Dear colleague,

When a brittle dielectric film is pulled at a constant stressing rate $r$ in moist air, its fracture stress $s_f$ follows

$$s_f^{\,n+1}=(n+1)\,B\,S_i^{\,n-2}\,r,\qquad B=\frac{2}{(n-2)\,A\,Y^2K_c^{\,n-2}},$$

provided that $(s_f/S_i)^{n-2}\ll 1$. Here $S_i$ is the inert strength, and $A$ and $n>2$ describe slow crack growth. A plot of $\ln s_f$ against $\ln r$, with stress and rate each divided by a fixed unit, then has slope $1/(n+1)$. I derive this twice below, first by integrating the crack length and then by finding where a power series diverges.

## The model and its conventions

The system is a model film on a substrate strip. Bending the strip puts the film in uniform tension $s$, counted positive. The film has no residual stress, so that $s=rt$ from $t=0$, with $r>0$ constant. Fracture starts from one surface flaw of depth $a$ and initial depth $a_i$. Its stress intensity factor is

$$K=Y s\sqrt{a},$$

with a constant dimensionless factor $Y$. In the fixed environment the flaw grows at the speed

$$\frac{da}{dt}=v=A K^n ,$$

with constant $A>0$ and no threshold. The film breaks when $K$ first reaches the toughness $K_c$. The inert strength is the stress at which the flaw would reach $K_c$ without any slow growth:

$$K_c=Y S_i\sqrt{a_i}.$$

At fracture the flaw has depth $a_f$, and

$$K_c=Y s_f\sqrt{a_f}.$$

The flaw grows whenever $s>0$. If the film survived up to $s=S_i$, its flaw would by then be deeper than $a_i$, and $K$ would exceed $K_c$. Fracture therefore comes earlier, with $a_f>a_i$ and $s_f<S_i$.

The unit of $A$ depends on $n$. An equivalent parameter is the speed $v_c=AK_c^n$, which is the growth law evaluated at $K_c$. With it,

$$B=\frac{2K_c^2}{(n-2)\,Y^2 v_c}.$$

## First derivation: integrating the crack length

Insert $K=Ys\sqrt a$ into the growth law:

$$\frac{da}{dt}=A Y^n s^n a^{n/2}.$$

Crack length and time separate. Integrate from the start of the ramp to fracture at $t_f=s_f/r$:

$$\int_{a_i}^{a_f}a^{-n/2}\,da=A Y^n\int_0^{t_f}s^n\,dt .$$

Since $n\neq 2$, the left side is

$$\frac{2}{n-2}\left[a_i^{-(n-2)/2}-a_f^{-(n-2)/2}\right].$$

The two fracture conditions replace the depths by stresses:

$$a_i^{-(n-2)/2}=\left(\frac{Y S_i}{K_c}\right)^{n-2},\qquad a_f^{-(n-2)/2}=\left(\frac{Y s_f}{K_c}\right)^{n-2}.$$

Substitute these and divide by $AY^n$. The powers of $Y$ combine to $Y^{-2}$, which gives

$$\frac{2}{(n-2)AY^2K_c^{n-2}}\left(S_i^{n-2}-s_f^{n-2}\right)=\int_0^{t_f}s^n\,dt .$$

The prefactor is $B$. For the linear ramp,

$$\int_0^{t_f}(rt)^n\,dt=\frac{r^n t_f^{\,n+1}}{n+1}=\frac{s_f^{\,n+1}}{(n+1)r}.$$

The fracture stress therefore satisfies

$$s_f^{\,n+1}=(n+1)B\,r\left(S_i^{n-2}-s_f^{n-2}\right).$$

I call this the finite relation, because it holds at any ratio $s_f/S_i$ that the ramp produces. Define

$$q=\left(\frac{s_f}{S_i}\right)^{n-2},\qquad s_*=\left[(n+1)B S_i^{n-2}r\right]^{1/(n+1)}.$$

The finite relation then reads

$$s_f=s_*\,(1-q)^{1/(n+1)}.$$

For $q\ll1$ this becomes $s_f=s_*$, which is the stated result. The condition "well below the inert strength" thus has a definite meaning: the ratio $s_f/S_i$ must be small after it has been raised to the power $n-2$.

The slope also follows at finite $q$. Take the logarithm of the finite relation and differentiate with respect to $\ln s_f$:

$$\frac{d\ln r}{d\ln s_f}=n+1+(n-2)\frac{q}{1-q}.$$

The slope of your plot is the reciprocal of this expression. It is smaller than $1/(n+1)$ for $q>0$ and tends to $1/(n+1)$ as $q\to0$.

## Second derivation: where a power series diverges

This route does not integrate a power of the crack length. It follows the relative depth $x=a/a_i$ and uses as its clock

$$\theta=\frac{A Y^n a_i^{(n-2)/2}}{(n+1)\,r}\,s^{n+1}.$$

Because $ds/dt=r$,

$$\frac{d\theta}{dt}=A Y^n a_i^{(n-2)/2}s^n .$$

The growth law, divided by $a_i$, is $dx/dt=AY^n a_i^{(n-2)/2}s^n x^{n/2}$. Dividing one rate by the other leaves

$$\frac{dx}{d\theta}=x^m,\qquad x(0)=1,\qquad m=\frac n2>1 .$$

Stressing rate and initial depth have both moved into the clock.

**The coefficients.** Near $x=1$ the function $x^m$ is analytic, so the solution has a Taylor series about $\theta=0$. For any power $p$,

$$\frac{d}{d\theta}x^p=p\,x^{p-1}x^m=p\,x^{p+m-1}.$$

Each differentiation brings down the current power and raises it by $m-1$. Starting from $x'=x^m$, we get $x''=m\,x^{2m-1}$, then $x'''=m(2m-1)x^{3m-2}$, and so on. At $\theta=0$ all powers of $x$ equal 1. Hence

$$x(\theta)=\sum_{k=0}^{\infty}c_k\theta^k,\qquad c_0=1,\qquad \frac{c_{k+1}}{c_k}=\frac{1+k(m-1)}{k+1}.$$

**The radius of convergence.** As $k\to\infty$ the ratio tends to $m-1$. By the ratio test the series converges for $|\theta|<\theta_c$, with

$$\theta_c=\frac1{m-1}=\frac{2}{n-2}.$$

All coefficients are positive, so $x\ge1$ for $0\le\theta<\theta_c$. Both $dx/d\theta$ and $x^m$ are analytic along this interval and agree near $\theta=0$. They therefore agree along all of it, and the series describes the flaw up to $\theta_c$.

**Divergence at the end point.** Write $u_k=c_k\theta_c^k$. Then

$$\frac{u_{k+1}}{u_k}=\frac{k+\theta_c}{k+1}>\frac{k}{k+1}\qquad(k\ge1),$$

and by induction $u_k\ge u_1/k$. The harmonic series diverges, so $\sum u_k$ diverges too. Since all terms are positive, $x\to\infty$ as $\theta\to\theta_c$ from below.

**From divergence to fracture.** Along the ramp both $s$ and $x$ increase, so $K$ rises continuously from zero and would grow without bound as $\theta\to\theta_c$. It reaches $K_c$ at some $\theta_f<\theta_c$. With $a_i=(K_c/YS_i)^2$ the clock at fracture reads

$$\theta_f=\frac{A Y^2K_c^{\,n-2}}{(n+1)\,r\,S_i^{\,n-2}}\,s_f^{\,n+1}.$$

Dividing by $\theta_c=2/(n-2)$ gives

$$\frac{\theta_f}{\theta_c}=\frac{s_f^{\,n+1}}{(n+1)B S_i^{n-2}r}<1 .$$

Now let $r\to0$ with all other parameters fixed. The inequality forces $s_f\to0$. The two fracture conditions give $x_f=a_f/a_i=(S_i/s_f)^2$, so $x_f\to\infty$. On any interval that ends short of $\theta_c$ the depth $x$ is bounded, and therefore $\theta_f\to\theta_c$. Thus

$$\lim_{r\to0}\frac{s_f^{\,n+1}}{(n+1)B S_i^{n-2}r}=1,$$

which is the stated result in the form of a limit.

**A check between the routes.** If the integral of the first derivation is stopped at a general depth, it gives

$$x=\left(1-\frac{\theta}{\theta_c}\right)^{-2/(n-2)},\qquad \frac{\theta}{\theta_c}=\left(\frac{s}{s_*}\right)^{n+1}.$$

The binomial series of this expression has the coefficient ratio found above. The two routes therefore agree at every stress up to fracture.

## A worked film

The following parameters are assumed and describe a model film:

- inert strength $S_i=$ 2 GPa and initial flaw depth $a_i=$ 30 nm
- geometry factor $Y=$ 2 and growth exponent $n=$ 20
- speed $v_c=$ 1 mm/s and film thickness 1000 nm

They imply a toughness $K_c=$ 0.693 MPa m$^{1/2}$ and $B=$ 13.3 MPa² s. For computing, a form with a dimensionless bracket is convenient:

$$s_*=S_i\left[\frac{(n+1)B\,r}{S_i^3}\right]^{1/(n+1)}.$$

At three chosen stressing rates, setting $s_f=s_*$ gives:

| $r$ (MPa/s) | $s_f$ (MPa) | $a_f$ (nm) | $q$ |
|---|---|---|---|
| 1 | 883 | 154 | 4.07 × 10⁻⁷ |
| 10 | 985 | 124 | 2.93 × 10⁻⁶ |
| 100 | 1100 | 99.3 | 2.11 × 10⁻⁵ |

Since $a_f=a_i(S_i/s_f)^2$, the slowest ramp gives the deepest flaw at fracture. Even there it crosses less than a fifth of the film thickness.

I also solved the finite relation at the slowest and the fastest rate. The slope between those two points is 0.04762, and $1/(n+1)$ is 0.04762.

The finite relation follows the straight line of the power law at low stressing rates, then bends below it and levels off towards the inert strength, while the power law crosses $S_i$ at $r=$ 2.9 × 10⁷ MPa/s. Both fracture stresses are plotted against $r$ on logarithmic axes for the model film, with $S_i=$ 2 GPa, $n=$ 20 and $B=$ 13.3 MPa² s held fixed.

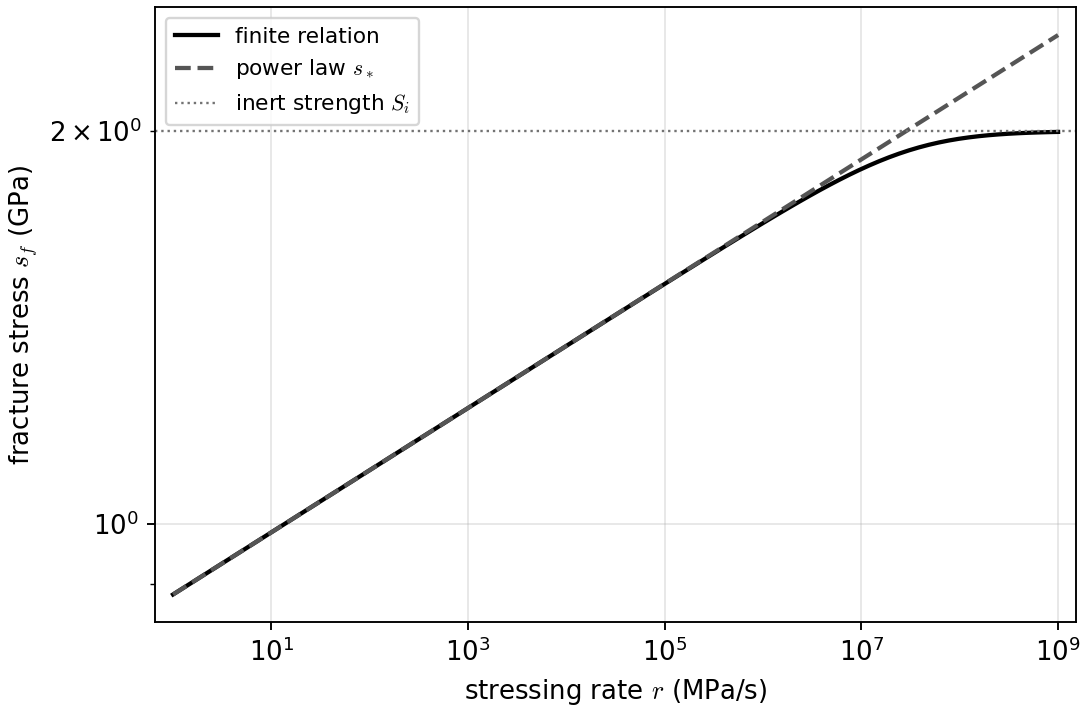

Two consequences help in reading such a test.

**Growth is concentrated near the end of the ramp.** At $s=\tfrac{9}{10}s_*$ the expression for $x$ gives a flaw that has deepened by 1.30 % of its initial depth. At fracture on the slowest ramp its depth is 5.13 times the initial one.

**A ramp corresponds to a shorter hold.** Suppose an identical film is loaded at once to the stress $s_f$ and held there until it breaks after a time $t_h$. The first derivation applies with $\int s^n\,dt=s_f^n t_h$, and its left side is the same as for the ramp. Hence

$$s_f^n t_h=\frac{s_f^{\,n+1}}{(n+1)r},\qquad t_h=\frac{t_f}{n+1}.$$

In the model film the slowest ramp lasts 883 s, and the corresponding hold lasts 42.1 s.

## What each route assumes

Both routes rest on the same physical premises:

- one flaw in a uniform tension that rises linearly from zero
- constant $Y$, $A$, $n$ and $K_c$, with $n>2$
- the power law for the growth speed at every $K$ from zero to $K_c$
- fracture at the moment when $K=K_c$

If you compare several films at different rates, the straight line also requires that they share the same $S_i$.

The **first route** needs a growth law that separates into a function of crack length and a function of time. The linear ramp enters at one place, the integral of $s^n$, so another loading history changes that integral and leaves the left side intact. The route gives the finite relation first. The power law then needs the further premise $q\ll1$.

The **second route** needs $x^m$ to be analytic near $x=1$, and it uses the ratio test and comparison with the harmonic series. The linear ramp enters through the clock $\theta$. The condition $n>2$ makes the radius of convergence finite and positive. Low stress enters as the limit $r\to0$ at fixed material parameters, and the smallness of $s_f/S_i$ is then derived. As carried out here, this route gives the limiting law and the upper bound $s_f<s_*$; the size of the correction at a finite rate comes from the first route.

For your data this means that the slope yields $n$ once $q\ll1$, while the intercept yields the product $B S_i^{n-2}$. An independent value of the inert strength then separates $B$ from $S_i$.